# Harmonic law for an alternating surface cycle: limits and scaling

## The law and its premises

A growth site passes through states $1,2,\dots,n$ in order and then returns to state 1. Each step is irreversible and pseudo-first-order, with a constant rate $k_i>0$ for leaving state $i$. Sites are identical, and their number is conserved. Let $\theta_i$ be the fraction of sites in state $i$, with the index taken cyclically, so that state 0 means state $n$. Then

$$\frac{d\theta_i}{dt}=k_{i-1}\theta_{i-1}-k_i\theta_i,\qquad \sum_{i=1}^n\theta_i=1 .$$

In the steady state every product $k_i\theta_i$ has the same value. This value is the number of completed cycles per site and unit time, $R$. Hence $\theta_i=R/k_i$, and the sum over all states gives

$$R=\left(\sum_{i=1}^n\frac1{k_i}\right)^{-1},\qquad \theta_i=\frac{R}{k_i}.$$

The sum is unchanged when the rates are permuted, so $R$ does not depend on which step carries which rate.

## Dimensional analysis

The variables $R,k_1,\dots,k_n$ all have the dimension of inverse time. Therefore $R/k_1$ depends on the $n-1$ ratios $k_i/k_1$ alone, and multiplying every rate by $\lambda$ multiplies $R$ by $\lambda$. Differentiation of the law gives the sensitivity to one rate:

$$\frac{\partial\ln R}{\partial\ln k_i}=\frac{R}{k_i}=\theta_i .$$

The waiting fraction is thus also the local scaling exponent. The exponents sum to one, as the scaling with $\lambda$ requires.

The number of states enters through the harmonic mean $\bar k=n/\sum_i(1/k_i)$, since $R=\bar k/n$. At fixed $\bar k$ the cycle rate falls as $1/n$. Because $\sum_i 1/k_i$ lies between $1/k_{\min}$ and $n/k_{\min}$,

$$\frac{k_{\min}}{n}\le R\le k_{\min}.$$

## One rate small or large

Let $n\ge2$. Keep all rates except $k_j$ fixed and define

$$K_j=\left(\sum_{i\ne j}\frac1{k_i}\right)^{-1},\qquad x_j=\frac{k_j}{K_j},\qquad R=\frac{k_j}{1+x_j}.$$

The geometric series gives the two regimes:

$$R=k_j\left[1-x_j+O(x_j^2)\right]\quad(x_j\to0),$$

$$R=K_j\left[1-\frac1{x_j}+O(x_j^{-2})\right]\quad(x_j\to\infty).$$

In the first regime step $j$ sets the rate. In the second the remaining steps do, and $k_j$ survives in the correction alone. The leading forms $k_j$ and $K_j$ meet at $x_j=1$, where $R=K_j/2$ and $\theta_j=1/2$.

The error of each two-term form follows in closed form. For small $x_j$, its ratio to the full law is $(1-x_j)(1+x_j)=1-x_j^2$. For large $x_j$, the ratio is $1-x_j^{-2}$.

## A model of alumina growth

Trimethylaluminium and water are supplied steadily and together, while each site reacts with them alternately. The overall reaction is

$$2\,\mathrm{Al(CH_3)_3}+3\,\mathrm{H_2O}\rightarrow\mathrm{Al_2O_3}+6\,\mathrm{CH_4}.$$

The model has three lumped states:

1. A hydroxylated site waits for trimethylaluminium.
2. A methylated site waits for water, which removes its methyl ligands in one lumped step.
3. A hydrated site waits for a thermally activated rearrangement that restores state 1.

Gas-phase reactions are left out. The gas has the surface temperature $T$, and the partial pressures at the surface are fixed. With total reactant pressure $p$ and trimethylaluminium fraction $y$, the Hertz–Knudsen impact flux gives

$$k_1=c_1yp,\qquad k_2=c_2(1-y)p,\qquad c_i=\frac{s_i\sigma}{\sqrt{2\pi m_ik_BT}},$$

$$k_3=\nu e^{-E/(k_BT)} .$$

Here $\sigma$ is the area per site, $m_i$ the molecular mass, and $s_i$ the probability that an impact on a site in state $i$ completes the step. The $s_i$ are taken as independent of temperature and pressure. If one cycle on every site adds a thickness $h$, the growth rate is $G=hR$.

The operating point is $T=T_0=$ 500 K, $p=$ 1 Pa and $y=$ 0.5. The masses are 72.09 amu for monomeric trimethylaluminium and 18.02 amu for water. The assumed model parameters are $s_1=$ 0.001, $s_2=$ 0.0002, $\sigma=$ 0.25 nm², $\nu=$ 1 × 10¹³ s⁻¹, $E=$ 1.25 eV and $h=$ 0.1 nm. All numerical results below belong to this model.

| State $j$ | $k_j$ (s⁻¹) | $\theta_j$ | $K_j$ (s⁻¹) | $x_j=k_j/K_j$ |
|---|---:|---:|---:|---:|
| 1, awaiting trimethylaluminium | 1.73 | 0.239 | 0.544 | 3.19 |
| 2, awaiting water | 0.694 | 0.597 | 1.03 | 0.676 |
| 3, awaiting rearrangement | 2.52 | 0.165 | 0.496 | 5.07 |

The cycle rate is $R=$ 0.414 s⁻¹, and the growth rate is $G=$ 0.0414 nm/s. State 2 holds the largest fraction of sites, so a small relative change of $k_2$ alters $R$ more than the same relative change of either other rate.

With the other rates fixed, $k_1=K_1$ at a trimethylaluminium partial pressure of 0.157 Pa. Likewise, $k_2=K_2$ at a water partial pressure of 0.740 Pa. Since $k_i$ is proportional to $s_i$ and to $m_i^{-1/2}$, the same expansions in $x_1$ and $x_2$ cover these parameters.

## Total pressure

At fixed $y$ and $T$, combine the two impact steps into

$$g=\left[\frac1{c_1y}+\frac1{c_2(1-y)}\right]^{-1},\qquad p^*=\frac{k_3}{g},\qquad \frac{R}{k_3}=\frac{p/p^*}{1+p/p^*}.$$

One dimensionless pressure therefore suffices. Its limits are

$$R=gp\left[1-\frac p{p^*}+O\!\left(\frac{p^2}{p^{*2}}\right)\right]\quad(p\ll p^*),$$

$$R=k_3\left[1-\frac{p^*}{p}+O\!\left(\frac{p^{*2}}{p^2}\right)\right]\quad(p\gg p^*).$$

The local pressure exponent is $\theta_1+\theta_2=1/(1+p/p^*)$. It falls from one to zero and equals one half at $p^*$. For the model, $p^*=$ 5.07 Pa, and the exponent at the operating point is 0.835.

| $p$ (Pa) | Full $R$ (s⁻¹) | Two-term form (s⁻¹) | Relative shortfall |
|---:|---:|---:|---:|
| 0.1 | 0.0486 | 0.0486 | 3.88 × 10⁻⁴ |
| 1 | 0.414 | 0.398 | 0.0388 |
| 100 | 2.39 | 2.39 | 0.00257 |

The first two rows use the low-pressure form and the last row the high-pressure form. The area $\sigma$ enters through the product $\sigma p$, so it has the same two regimes as $p$. The thickness $h$ multiplies $G$ and leaves $R$ unchanged.

The plot below shows the cycle rate against total pressure at $T=$ 500 K and $y=$ 0.5, together with the leading forms $gp$ and $k_3$. The full rate follows $gp$ at low pressure and levels off towards $k_3$ at high pressure. At $p^*$, where the leading forms cross, it is half their common value.

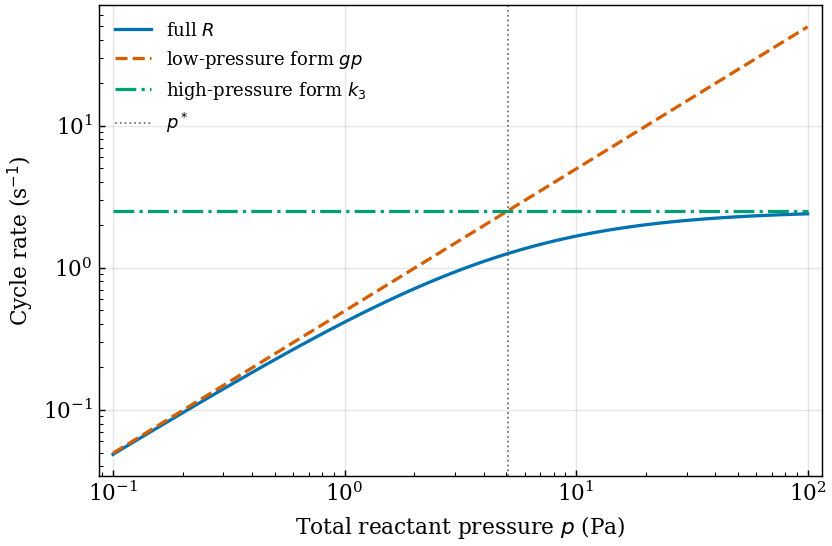

## Gas composition

At fixed $p$ and $T$, the rate vanishes at both ends of the composition range. Expansion of $1/R$ gives

$$R=c_1py\left[1-y\left(\frac{c_1}{c_2}+\frac{c_1p}{k_3}\right)+O(y^2)\right]\quad(y\to0).$$

With $z=1-y$, the other end is

$$R=c_2pz\left[1-z\left(\frac{c_2}{c_1}+\frac{c_2p}{k_3}\right)+O(z^2)\right]\quad(z\to0).$$

The leading forms meet where $k_1=k_2$, at

$$y_c=\frac{c_2}{c_1+c_2},\qquad k_1=k_2=\frac{c_1c_2}{c_1+c_2}\,p .$$

If $k_3$ is smaller than this common value, the rearrangement is the slowest step for $k_3/(c_1p)<y<1-k_3/(c_2p)$. The two ends of that interval are then the crossovers between leading forms. At the operating pressure $k_3$ is larger than the common value, so the interval is absent and the crossover lies at $y_c=$ 0.286.

The maximum lies elsewhere in general. Setting the derivative of $1/(c_1y)+1/[c_2(1-y)]$ to zero gives

$$y_m=\frac1{1+\sqrt{c_1/c_2}},\qquad g(y_m)=\left(\frac1{\sqrt{c_1}}+\frac1{\sqrt{c_2}}\right)^{-2}.$$

The second derivative is positive for $0<y<1$, so this minimum of the total waiting time is a maximum of $R$. It coincides with $y_c$ when $c_1=c_2$. In the model $y_m=$ 0.387, where $R=$ 0.431 s⁻¹.

## Temperature and activation energy

At fixed $p$ and $y$, both impact rates vary as $T^{-1/2}$. Write $g_0=g(T_0)$ and

$$r(T)=\frac{k_3}{gp}=\frac{\nu}{g_0p}\sqrt{\frac T{T_0}}\;e^{-E/(k_BT)} .$$

For $E>0$ this ratio rises monotonically from zero to infinity. The corresponding limits are

$$R=k_3[1-r+O(r^2)]\quad(T\to0),$$

$$R=gp[1-r^{-1}+O(r^{-2})]\quad(T\to\infty).$$

The crossover is $r(T^*)=1$. Squaring this condition and setting $w=2E/(k_BT^*)$ gives

$$we^w=\frac{2E}{k_BT_0}\left(\frac{\nu}{g_0p}\right)^2,\qquad T^*=\frac{2E}{k_Bw}.$$

Thus $w$ is the principal Lambert function of the right-hand side. The model has $T^*=$ 474 K, below the operating temperature. Since $d\ln r/dT=(E+k_BT/2)/(k_BT^2)$, the temperature interval corresponding to a factor $e$ in $r$ is, to first order at $T^*$, 15.2 K.

The apparent activation energy is the average of the step values, weighted by the waiting fractions:

$$E_{\rm app}=k_BT^2\frac{d\ln R}{dT}=\theta_3E-(1-\theta_3)\frac{k_BT}{2}.$$

At the operating point it equals 0.188 eV. It vanishes where $r=2E/(k_BT)$. Because $r$ rises with $T$ and $2E/(k_BT)$ falls, there is one such temperature $T_m$, and $R$ has its maximum there. With $u=2E/(3k_BT_m)$ the condition becomes

$$ue^u=\frac13\left(\frac{2E}{k_BT_0}\right)^{1/3}\left(\frac{\nu}{g_0p}\right)^{2/3},\qquad T_m=\frac{2E}{3k_Bu}.$$

This gives $T_m=$ 543 K and a maximum rate of 0.467 s⁻¹. Above $T_m$ the falling impact flux outweighs the faster rearrangement.

At fixed temperature, $\nu$ and $E$ act through $k_3$ alone. Small $\nu$ or large $E$ leads to $R\simeq k_3(1-k_3/gp)$, and large $\nu$ leads to $R\simeq gp(1-gp/k_3)$. The crossover in $\nu$ is $\nu^*=gp\,e^{E/(k_BT)}$. For $\nu>gp$, the crossover in $E$ is

$$E^*=k_BT\ln\frac{\nu}{gp},$$

which is 1.32 eV at the operating point. The assumed $E$ lies below it, so the two impact steps together take longer than the rearrangement.